# Is there a closed form for the average run length of a CUSUM on exponential waiting times?

I log the operating time between wafer-handling faults of the robot on a wet bench. After maintenance I want a signal that the times between faults have become longer, so I run the chart

$$S_t=\max(0,\;S_{t-1}+X_t-k),\qquad S_0=0,$$

where $X_t$ is the $t$-th time between faults, and I raise an alarm when $S_t>h$. I model the $X_t$ as exponential with rate $v$, and I am willing to keep $h\le k$.

Can the average run length (ARL) be written in closed form? If so, where does the condition $h\le k$ enter, and how do I use the result to choose $k$ and $h$?

---

## Answer

Yes. For $0\le h\le k$ the average run length from zero is

$$\boxed{\,L(0)=e^{vh}\left(e^{vk}+1-vh\right)-1\,}$$

The derivation conditions on the first observation, which gives an integral equation. Under $h\le k$ its kernel factorises, and the equation reduces to two linear conditions on two constants.

### Premises and conventions

1. The intervals $X_1,X_2,\dots$ are independent, with density $ve^{-vx}$ for $x\ge0$. The rate $v>0$ is the same from the first interval on, and the mean interval is $1/v$.
2. The reference value $k>0$ and the limit $h$ are fixed times with $0\le h\le k$.
3. The chart starts at $S_0=s$ with $0\le s\le h$, and it is updated at the end of each interval, that is, at each fault.
4. The run length $N$ is the first $t\ge1$ with $S_t>h$. It counts intervals, including the one that raises the alarm.

Write $L(s)$ for the mean of $N$ when the chart starts at $s$.

### Step 1: the mean run length is finite

We will subtract multiples of $L(0)$ from both sides of an equation, so we first need it to be finite.

Since $S_{t-1}\ge0$, an interval with $X_t>h+k$ gives $S_t>h$ whatever the earlier history. Such an interval has probability $p=e^{-v(h+k)}$. A run that survives $n$ steps contains none of them, so by independence

$$P(N>n)\le(1-p)^n .$$

The mean of a positive integer random variable is the sum of its tail probabilities. Therefore

$$L(s)=\sum_{n=0}^{\infty}P(N>n)\le\frac1p=e^{v(h+k)} . \tag{1}$$

The function $L$ is thus bounded on $[0,h]$, and the integrals of it below exist.

### Step 2: the law of one step

Let the chart stand at $s$, and call its next value $S'=\max(0,s+X-k)$. For any $y\ge0$, the event $S'>y$ is the event $X>y+k-s$.

This is where $h\le k$ enters. A chart that has not yet alarmed has $s\le h\le k$, so the threshold $y+k-s$ is non-negative for every $y\ge0$. The exponential tail $P(X>x)=e^{-vx}$, which holds for $x\ge0$, then applies over the whole range:

$$P(S'>y\mid s)=e^{-v(k-s)}\,e^{-vy},\qquad y\ge0 . \tag{2}$$

The right side is a function of $s$ times a function of $y$. Setting $y=0$, differentiating in $y$, and setting $y=h$ give the three possible outcomes:

- The chart resets to zero with probability $1-e^{-v(k-s)}$.
- It lands at $y$ in $(0,h]$ with density $e^{-v(k-s)}\,ve^{-vy}$.
- It alarms with probability $e^{-v(k-s)}e^{-vh}$.

### Step 3: the integral equation

The first observation uses up one step. If it raises the alarm, no further steps follow. Otherwise the later intervals are independent of the first and have the same law, so the chart starts afresh from its new value and needs on average $L(S')$ more steps. Averaging over the outcomes of Step 2 gives

$$L(s)=1+\left[1-e^{-v(k-s)}\right]L(0)+e^{-v(k-s)}\int_0^h L(y)\,ve^{-vy}\,dy . \tag{3}$$

Collect the terms that contain $e^{vs}$:

$$L(s)=1+L(0)+Ce^{vs}, \tag{4}$$

where

$$C=e^{-vk}\left[\int_0^h L(y)\,ve^{-vy}\,dy-L(0)\right] \tag{5}$$

does not depend on $s$. The unknown function has been reduced to the two numbers $L(0)$ and $C$.

### Step 4: the two constants

Put $s=0$ in (4). This gives $L(0)=1+L(0)+C$, and since $L(0)$ is finite by (1), $C=-1$. With the abbreviation $B=1+L(0)$,

$$L(s)=B-e^{vs} . \tag{6}$$

Now insert (6) into the integral in (5). In the second term the two exponentials cancel and leave a constant integrand:

$$\int_0^h\left(B-e^{vy}\right)ve^{-vy}\,dy=B\left(1-e^{-vh}\right)-vh .$$

With $C=-1$ and $L(0)=B-1$, equation (5) multiplied by $e^{vk}$ reads

$$-e^{vk}=B\left(1-e^{-vh}\right)-vh-(B-1)=1-vh-Be^{-vh} .$$

Solving for $B$ gives $B=e^{vh}\left(e^{vk}+1-vh\right)$, and so

$$L(s)=e^{vh}\left(e^{vk}+1-vh\right)-e^{vs},\qquad 0\le s\le h\le k . \tag{7}$$

At $s=0$ this is the formula stated at the top. Each step from (3) to (7) was forced, so (3) has no other bounded solution. The mean run length is bounded and satisfies (3), hence it equals (7).

Equation (7) also shows that a head start $S_0=s$ shortens the mean run by $e^{vs}-1$ intervals.

### Step 5: the distribution of the run length

The factorisation (2) yields the whole distribution of $N$, and with it a second route to the mean. Use the dimensionless quantities $a=vk$, $u=vh$ and $b=1-e^{-u}$, and take $h>0$.

By (2), given that the next value is positive, it is exponential with rate $v$, independently of the earlier history. Whenever the chart lies in $(0,h]$, its value therefore has the density $ve^{-vy}/b$, regardless of the earlier sequence of zero and positive values. The two labels "at zero" and "in $(0,h]$" thus form a Markov chain, which ends at the alarm.

From zero, the next value is positive with probability $q_0=e^{-a}$. From $(0,h]$ that probability is the average

$$q_1=\int_0^h e^{-v(k-y)}\,\frac{ve^{-vy}}{b}\,dy=\frac{u\,e^{-a}}{b} .$$

In either case a positive value stays at or below $h$ with probability $b$. With rows for the present label and columns for the next, zero coming first, the transition matrix among the two labels is

$$Q=\begin{pmatrix}1-q_0&q_0b\\ 1-q_1&q_1b\end{pmatrix},$$

and for a start at zero

$$P(N>n)=\begin{pmatrix}1&0\end{pmatrix}Q^n\begin{pmatrix}1\\1\end{pmatrix}. \tag{8}$$

The tail bound of Step 1 makes the series $\sum_n Q^n$ converge, and its sum is $(I-Q)^{-1}$, with $I$ the unit matrix. The determinant of $I-Q$ is $q_0(1-b)=e^{-a-u}$. Summing the first row of the inverse gives

$$L(0)=\frac{1-q_1b+q_0b}{q_0(1-b)}=e^{u}\left(e^{a}+1-u\right)-1,$$

in agreement with (7).

### Step 6: from intervals to operating time

The operating time up to the alarm is $T=X_1+\dots+X_N$. Write it as $T=\sum_{t\ge1}X_t\,\mathbf 1\{N\ge t\}$. The event $N\ge t$ is decided by $X_1,\dots,X_{t-1}$, so it is independent of $X_t$. All terms are non-negative and may be averaged one by one, which gives Wald's identity:

$$E[T]=\frac1v\sum_{t\ge1}P(N\ge t)=\frac{L(0)}{v} . \tag{9}$$

### Step 7: choosing $k$ and $h$

Let $v_0$ be the fault rate if the maintenance changed nothing, and $v_1<v_0$ the rate you want to recognise. The log-likelihood ratio of one interval is

$$\ln\frac{v_1e^{-v_1X}}{v_0e^{-v_0X}}=(v_0-v_1)\left[X-\frac{\ln(v_0/v_1)}{v_0-v_1}\right].$$

The increment $X-k$ of the chart is a positive multiple of this ratio if we choose

$$k=\frac{\ln(v_0/v_1)}{v_0-v_1} . \tag{10}$$

To see how the run length responds to the limit and to the rate, differentiate (7) at $s=0$:

$$\frac{\partial L(0)}{\partial h}=v\,e^{u}\left(e^{a}-u\right),\qquad v\,\frac{\partial L(0)}{\partial v}=u\,e^{u}\left(e^{a}-u\right)+a\,e^{a+u} .$$

Both are positive, because $e^a>a\ge u$. The second shows that a lower fault rate shortens the run and a higher one lengthens it. An alarm on this chart is thus a signal of improvement.

The first shows that $L(0)$ rises steadily as $h$ goes from $0$ to $k$, covering the range

$$e^{a}\le L(0)\le e^{a}\left(e^{a}+1-a\right)-1 . \tag{11}$$

The lower end is the mean of the geometric wait for one interval longer than $k$, which is what the chart reduces to at $h=0$. Any target for the false-alarm ARL within (11), evaluated at $v=v_0$, is met by one value of $h$ in $[0,k]$ and by no other.

### Numerical illustration

Take a model wet-bench robot with an assumed mean time between handling faults of 50 hours if the maintenance had no effect, and an assumed mean of 200 hours if it worked. Start the chart at zero when the bench returns to service, and require an average of 30 intervals before a false signal of improvement.

Equation (10) gives $k$ = 92.4 hours. By (11), limits with $h\le k$ cover false-alarm ARLs from 6.35 to 33.9, and the target lies in this range. Solving $L(0)$ = 30 at the rate $v_0$ gives $h$ = 85.1 hours, which is below $k$ as premise 2 requires. Equations (7), (8) and (9) then give the following values for the model.

| Quantity | No effect, $v=v_0$ | Improved, $v=v_1$ |
|---|---|---|
| $vk$ | 1.85 | 0.462 |
| $vh$ | 1.70 | 0.426 |
| ARL $L(0)$, in intervals | 30 | 2.31 |
| Mean operating time to alarm, in hours | 1500 | 462 |
| Probability of an alarm within 5 intervals | 0.152 | 0.946 |

If the maintenance worked, the chart signals it after 2.31 intervals on average, or 462 operating hours. If it changed nothing, a false signal comes after 30 intervals on average, or 1500 operating hours.

The two run lengths draw apart as the limit $h$ goes from $0$ to $k$: the false-alarm ARL climbs from 6.35 to 33.9 intervals, while the ARL after a real improvement rises only from 1.59 to 2.37. Both curves are (7) at $s=0$, with $k$ = 92.4 hours and the mean times between faults held at 50 and 200 hours. The upper curve meets the target of 30 intervals at $h$ = 85.1 hours, so this protection against false signals costs little delay in recognising an improvement.

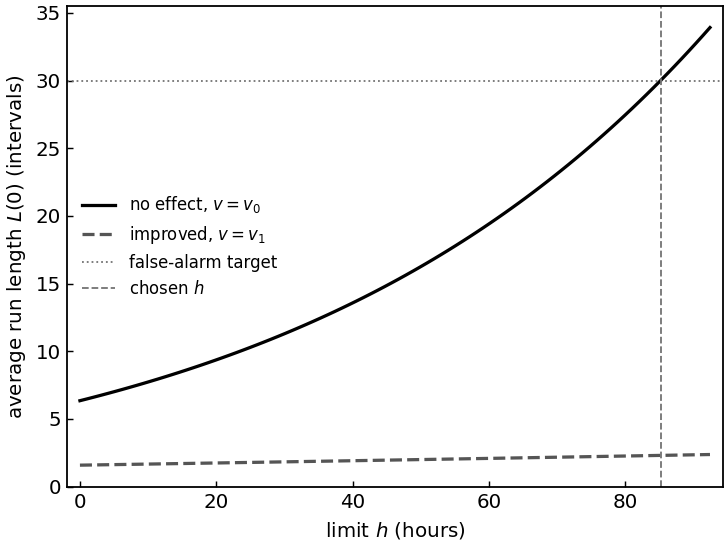

